# Large-sample sampling error of $\hat C_{pk}$

**Premises.** $n$ independent normal readings, mean $\mu$, standard deviation $\sigma$. The specification has midpoint $M$ and half-width $H$. In units of $\sigma$:

$$d=\frac{H}{\sigma},\qquad a=\frac{\mu-M}{\sigma}>0,\qquad C=C_{pk}=\frac{d-a}{3}.$$

Reflection about $M$ covers $a<0$. The sample variance $s^2$ has divisor $\nu=n-1$.

## General statement

$$\sqrt n\,(\hat C_{pk}-C)\;\to\;\mathcal N\!\left(0,\ \frac19+\frac{C^2}{2}\right)$$

The asymptotic variance of $\hat C_{pk}$ is therefore $\frac{1}{9n}+\frac{C^2}{2n}$.

## Smallest model: two random variables

Put $Y=(\bar x-M)/\sigma$ and $W=s/\sigma$. Then

$$\hat C_{pk}=\frac{d-|Y|}{3W},\qquad Y\sim\mathcal N(a,1/n),\qquad \nu W^2\sim\chi^2_\nu .$$

For normal readings $Y$ and $W$ are independent.

**Limit law.** $\sqrt n(Y-a)$ and $\sqrt n(W-1)$ tend to independent normals with variances $1$ and $\frac12$. Since $a\neq0$, $|Y|$ is differentiable at $a$. At $(a,1)$ the derivatives of $\hat C_{pk}$ are $-\frac13$ in $Y$ and $-C$ in $W$. The delta method gives $\frac19+\frac{C^2}{2}$.

**Exact moments.** Integration over the normal and chi densities gives

$$m=E|Y|=\sqrt{\frac{2}{\pi n}}\,e^{-na^2/2}+a\,\mathrm{erf}\!\left(a\sqrt{n/2}\right),$$

$$g=E\frac1W=\sqrt{\frac{\nu}{2}}\;\frac{\Gamma\!\left(\frac{\nu-1}{2}\right)}{\Gamma\!\left(\frac{\nu}{2}\right)},\qquad E\frac1{W^2}=\frac{\nu}{\nu-2}\quad(\nu>2).$$

With $E\,Y^2=a^2+1/n$ and independence,

$$\mathrm{Var}\,\hat C_{pk}=\frac19\left[\left(d^2-2dm+a^2+\frac1n\right)\frac{\nu}{\nu-2}-(d-m)^2g^2\right].$$

The smallest sample with finite variance is $n=4$, where $g^2=6/\pi$.

**Large $n$.** $m-a$ vanishes exponentially. Stirling's series gives $g^2=1+\frac{3}{2\nu}+O(\nu^{-2})$, and $\frac{\nu}{\nu-2}=1+\frac2\nu+O(\nu^{-2})$. Hence

$$n\,\mathrm{Var}\,\hat C_{pk}\to\frac19\left[1+9C^2\left(2-\frac32\right)\right]=\frac19+\frac{C^2}{2}.$$

The limit of $n$ times the exact variance equals the variance in the general statement.

## Numbers: TiN sheet resistance

One reading on each of 50 wafers. Assumed model process, in $\Omega/\square$: $M=$ 100, $H=$ 10, $\mu=$ 102.2, $\sigma=$ 2. Then $d=$ 5, $a=$ 1.10 and $C=$ 1.30.

The exact standard deviation of $\hat C_{pk}$ lies far above the asymptotic one in the smallest samples, and the excess shrinks steadily as $n$ grows. The curve is the ratio of the two against $n$, with $d=$ 5 and $a=$ 1.10 held fixed; the horizontal line marks equality.

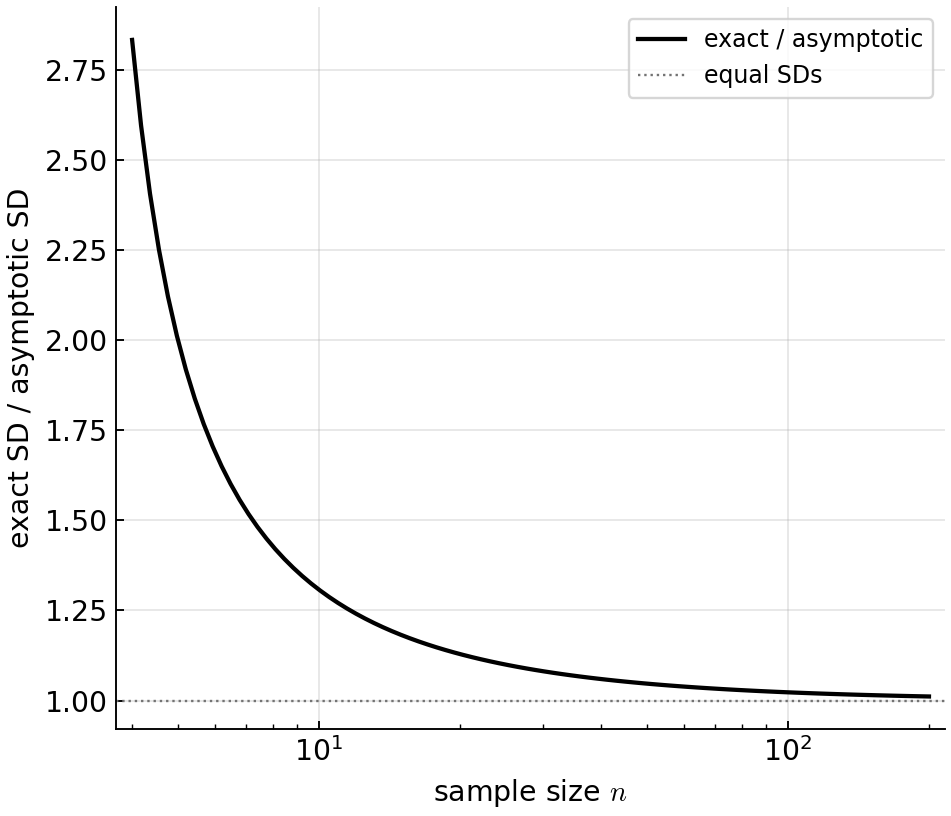

| $n$ | exact SD of $\hat C_{pk}$ | asymptotic SD | ratio |
|---|---|---|---|
| 4 | 1.38 | 0.489 | 2.832 |
| 50 | 0.145 | 0.138 | 1.047 |
| 200 | 0.0699 | 0.0691 | 1.011 |
| 800 | 0.0347 | 0.0346 | 1.003 |

- The ratio falls towards 1 down the table.
- At $n=$ 50 the asymptotic variance is 0.00222 from the mean plus 0.0169 from the spread. The spread term is the larger.
- The exact expectation $(d-m)g/3$ at $n=$ 50 is 1.320, above $C$.